Periodic defect population in pulsed doping: limits, scaling and crossovers

Dear colleague,

In the model treated here, the ratio of the repeating peak density of mobile damage to the density added per pulse is fixed by one dimensionless number: the density added per pulse, times the recombination constant, times the pulse interval. Below I derive the periodic state, its limits with their corrections, and the settings at which one regime gives way to the other.

1. Premises and the periodic state

Take a layer of silicon in which mobile vacancies and interstitials have equal, uniform densities. I write n for the density of either species, not for their sum. Each pulse of boron-bearing ions adds a density d of each species in a time short enough to be set to zero. Between pulses the species are lost through mutual recombination alone,

dn/dt = −K n²,

and the next pulse follows after a time t. Sinks, clusters and diffusion out of the layer are left out, and K does not change with dose.

Let n now denote the repeating density just after a pulse (the peak) and m the density just before the next one (the trough). Integrating the decay law over the interval gives 1/m − 1/n = K t, or

m = n/(1 + K n t).

Periodicity requires n = m + d. Inserting m and multiplying by 1 + K n t gives

(n − d)(1 + K n t) = n, hence n² − d n − d/(K t) = 0.

The product of the two roots is −d/(K t), which is negative, so one root is positive:

n = (d/2)[1 + √(1 + 4/(K d t))].

The trough is m = n − d, and the quadratic equation then reads

n m = d/(K t).

Peak and trough thus have a fixed difference, d, and a fixed product, d/(K t).

2. Dimensional analysis

K has the dimension volume/time, d is 1/volume and t is a time. The one independent dimensionless group they form is

x = K d t,

so that n = d g(x), with g(x) = [1 + √(1 + 4/x)]/2.

Two densities set the scales of the problem: d itself, and 1/(K t), the density that an infinitely dense population would decay to in a time t. Their geometric mean

c = √(d/(K t))

is the steady density under continuous generation at the same mean rate G = d/t, because G = K c² gives c = √(G/K).

A change of variable makes all the limits visible. Define u by √x = 2 sinh u. Then √(1 + 4/x) = coth u, and

n = c e^u, m = c e^(−u).

The pulsed peak lies above the continuous value by the same factor by which the trough lies below it. The fraction of the peak that survives until the next pulse is

r = m/n = e^(−2u), with x = (1 − r)²/r.

The time average over one period follows from the decay law:

(1/t) ∫₀ᵗ n/(1 + K n s) ds = ln(1 + K n t)/(K t) = 2u/(K t) = c u/sinh u.

The third form uses 1 + K n t = 1/r. Since sinh u > u for u > 0, pulsing at a fixed mean rate G lowers the average density while it raises the peak.

3. Small x: pulses overlap

For x < 4 write √(1 + 4/x) = (2/√x)√(1 + x/4) and expand the second root:

n = c + d/2 + (d/8)√x − (d/128) x^(3/2) + …

The leading term is the continuous steady state. The first correction is half a pulse, so the relative correction to the peak is √x/2. The trough is m = c − d/2 + (d/8)√x − …, and the corrections of order d cancel in the mean of peak and trough. The time average c u/sinh u, expanded with √x = 2 sinh u, is

average = c (1 − x/24 + …).

A reading averaged over the period therefore departs from the continuous law at order x, and a reading taken at the peak at order √x.

4. Large x: pulses are separate

For x > 4 expand √(1 + 4/x) directly:

n = d + 1/(K t) − 1/(K² d t²) + …

The leading term is the fresh pulse. The first correction is the residue of all earlier pulses, and it does not contain d. The trough has the same limit, m → 1/(K t), and it stays below this value at every x, because m = d/(K t n) and n > d. A larger pulse thus cannot lift the trough above 1/(K t).

The average behaves differently from both. From e^u = g√x one has 2u = ln x + 2 ln g, so

average = [ln x + 2/x + …]/(K t),

which grows logarithmically with d at fixed K and t.

5. Each parameter in turn

The local exponents follow from the quadratic equation. Put β = 1/(K t), so that n² − d n − d β = 0. At fixed d a small change of β gives (2n − d) δn = d δβ. With 2n − d = n + m and d β = n m,

∂ln n/∂ln β = m/(n + m) = r/(1 + r).

Scaling d and β together scales n by the same factor, so the exponents for d and β add up to 1. This gives four statements.

Recombination constant K, at fixed d and t. The exponent is −r/(1 + r). It runs from −1/2 at small K, where n → √(d/(K t)), to 0 at large K, where n → d.

Density per pulse d, at fixed K and t. The exponent is 1/(1 + r). It runs from 1/2 at small d, where n → √(d/(K t)), to 1 at large d, where n → d + 1/(K t).

Interval t, at fixed d and K. The exponent is again −r/(1 + r). As t goes to zero at fixed d, the mean rate G diverges and n grows as t^(−1/2). As t goes to infinity, n falls to d.

Interval t, at fixed mean rate G and fixed K. Here d = G t, and

n = G t/2 + √[(G t/2)² + G/K].

The exponent is 1/(1 + r) − r/(1 + r) = tanh u. For small t the peak tends to √(G/K) with the correction G t/2. For large t it tends to G t with the correction 1/(K t). The peak rises with t throughout.

The two experiments with t thus have opposite signs: a longer interval lowers the peak if the pulse is kept, and raises it if the mean ion current is kept.

6. Where the crossovers lie

The leading forms c and d are equal at x = 1, that is, at d = 1/(K t). There n/d = (1 + √5)/2 = 1.62, and the surviving fraction is r = 0.382.

Other criteria give other values of the same order, all from x = (1 − r)²/r. Half of the peak survives the interval at x = 1/2. The exponent of K is halfway between its limits, at −1/4, when r = 1/3, which means x = 4/3. The two expansions above exchange their ranges of convergence at x = 4.

The width of the crossover can be found in closed form. Both leading forms lie below n. Let n exceed the leading form by a fraction ε.

Overlapping side: n/c = e^u = 1 + ε, hence x = [1 + ε − 1/(1 + ε)]².
Separate side: n/d = 1 + ε, and x = 1/[g(g − 1)] gives x = 1/[ε(1 + ε)].

For small ε these become 4ε² and 1/ε. The overlapping limit is reached quadratically in the tolerance and the separate limit linearly. For ε = 0.1 the crossover region extends from x = 0.0364 to x = 9.09.

The full peak density lies above both leading forms, c and d, and furthest above the larger of them where they cross, at x = 1. All three are plotted in units of d against x, the only parameter of this ratio. The vertical lines mark the ends of the crossover region for ε = 0.1.

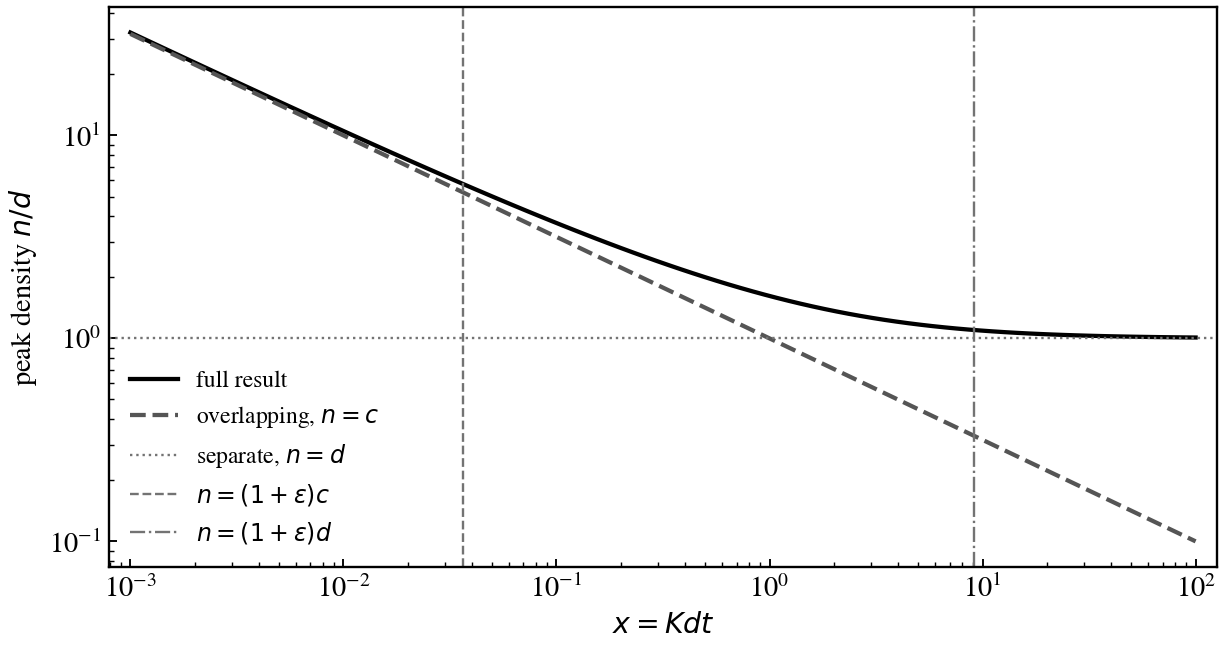

7. Numbers for a kilohertz process

Take a pulse rate f = 1000 Hz, so t = 1/f = 1 ms, and an ion dose of 1 × 10¹¹ cm⁻² per pulse. The rest is a model: I assume 10 mobile pairs per ion, spread evenly over an assumed depth of 10 nm, and an assumed K = 1 × 10⁻¹⁶ cm³/s at 300 K. The results below are those of this model layer.

The density per pulse is pairs per ion times dose per pulse divided by depth:

d = 1.00 × 10¹⁸ cm⁻³, and x = K d t = 0.100.

The periodic state is then

peak n = 3.70 × 10¹⁸ cm⁻³,
trough m = 2.70 × 10¹⁸ cm⁻³,
time average = 3.15 × 10¹⁸ cm⁻³,
continuous value c = 3.16 × 10¹⁸ cm⁻³,
surviving fraction r = 0.730.

The process lies inside the crossover region, on its overlapping side. The expansion of section 3 gives 3.162 × 10¹⁸ cm⁻³ with one term, 3.662 × 10¹⁸ cm⁻³ with two and 3.702 × 10¹⁸ cm⁻³ with three, against the full value 3.702 × 10¹⁸ cm⁻³.

Now change the rate and keep the mean ion current, so that the dose per pulse varies as 1/f and x as 1/f². All densities are in cm⁻³.

f = 100 Hz: x = 10; peak 1.09 × 10¹⁹; trough 9.16 × 10¹⁷; average 2.48 × 10¹⁸
f = 300 Hz: x = 1.11; peak 5.24 × 10¹⁸; trough 1.91 × 10¹⁸; average 3.03 × 10¹⁸
f = 1000 Hz: x = 0.100; peak 3.70 × 10¹⁸; trough 2.70 × 10¹⁸; average 3.15 × 10¹⁸
f = 3000 Hz: x = 0.0111; peak 3.33 × 10¹⁸; trough 3.00 × 10¹⁸; average 3.16 × 10¹⁸

The centre of the crossover, x = 1, depends on what you hold fixed.

Fixed dose per pulse: f = K d = 100 Hz, with the region for ε = 0.1 running from 11 Hz to 2740 Hz.
Fixed mean current: f = √(K G) = 316 Hz, with the region running from 105 Hz to 1660 Hz.

The second region is narrower on a logarithmic scale by a factor of 2, because x varies there as 1/f² instead of 1/f.

8. Temperature as a scan of K

Let K follow an Arrhenius law with an assumed activation energy E = 0.4 eV, with d and t held fixed:

K(T) = K(T₀) exp[−(E/k_B)(1/T − 1/T₀)], T₀ = 300 K.

A chosen value of x is reached at the temperature given by

1/T = 1/T₀ − (k_B/E) ln(x/x₀),

where x₀ is the value of x at T₀. The centre x = 1 lies at 352 K, and the region for ε = 0.1 extends from 282 K to 423 K.

An Arrhenius plot of the peak density has the local slope

∂ln n/∂(1/(k_B T)) = E r/(1 + r).

It tends to E/2 when pulses overlap and to zero when they are separate. At T₀ the model gives 0.169 eV. A slope read inside the crossover region is therefore neither E nor E/2.

9. How many pulses until the state repeats

Let n_j be the density just after pulse j, starting from a layer without mobile defects, so n₁ = d. The step from one pulse to the next is

n_(j+1) = d + n_j/(1 + K t n_j).

Both roots of the quadratic equation, n and −m, are fixed points of this step. Subtracting each fixed point in turn gives

n_(j+1) − n = (n_j − n)/[(1 + K t n_j)(1 + K t n)],
n_(j+1) + m = (n_j + m)/[(1 + K t n_j)(1 − K t m)].

In the ratio of the two lines the factor with n_j cancels. Since 1 + K t n = 1/r and 1 − K t m = 1 − d/n = r, the quantity (n_j − n)/(n_j + m) is multiplied by r² at every pulse. Its first value is (d − n)/(d + m) = −m/n = −r, so it equals −r^(2j−1) after pulse j. Solving for n_j,

n_j = n (1 − r^(2j))/(1 + r^(2j−1)).

The periodic state is therefore approached from below, and the deviation finally shrinks by r² = e^(−4u) per pulse. For small x this means 1/(4u) → 1/(2√x) pulses per factor e, or a time 1/(2√(K G)), which does not depend on the interval at fixed mean current. For large x the first pulse already falls short of n by the fraction r → 1/x alone.

The relative shortfall is at most δ once

j ≥ 1/2 + ln[(1 + r − δ)/δ]/(4u).

For δ = 0.01 the model needs 9 pulses, or an ion dose of 9 × 10¹¹ cm⁻².

10. Two inversions for planning a run

First, a ceiling on the peak. If n is not to exceed a chosen N, the quadratic equation solved for d gives the largest permitted density per pulse,

d_max = K t N²/(1 + K t N).

For K t N ≪ 1 this is K t N², and for K t N ≫ 1 it is N − 1/(K t). The permitted mean rate d_max/t = K N²/(1 + K t N) rises as the interval is shortened, towards K N². With N = 5 × 10¹⁸ cm⁻³ and the interval above, d_max = 1.67 × 10¹⁸ cm⁻³, which corresponds to 1.67 × 10¹¹ cm⁻² ions per pulse. The mean rate is then 0.667 of its short-interval limit.

Second, K from a peak density. If you know d and t and have a value for n, then

K = d/[t n (n − d)].

A small relative error in n appears in K multiplied by the inverse of the exponent in section 5, with magnitude

(1 + r)/r = x + 3 − r.

This factor is 2 in the overlapping limit and grows as x when pulses are separate. For the model process it is 2.37. To determine K, choose a short interval or a small pulse, so that K d t is well below 1; to determine d, choose the opposite, where the peak tends to d and K drops out.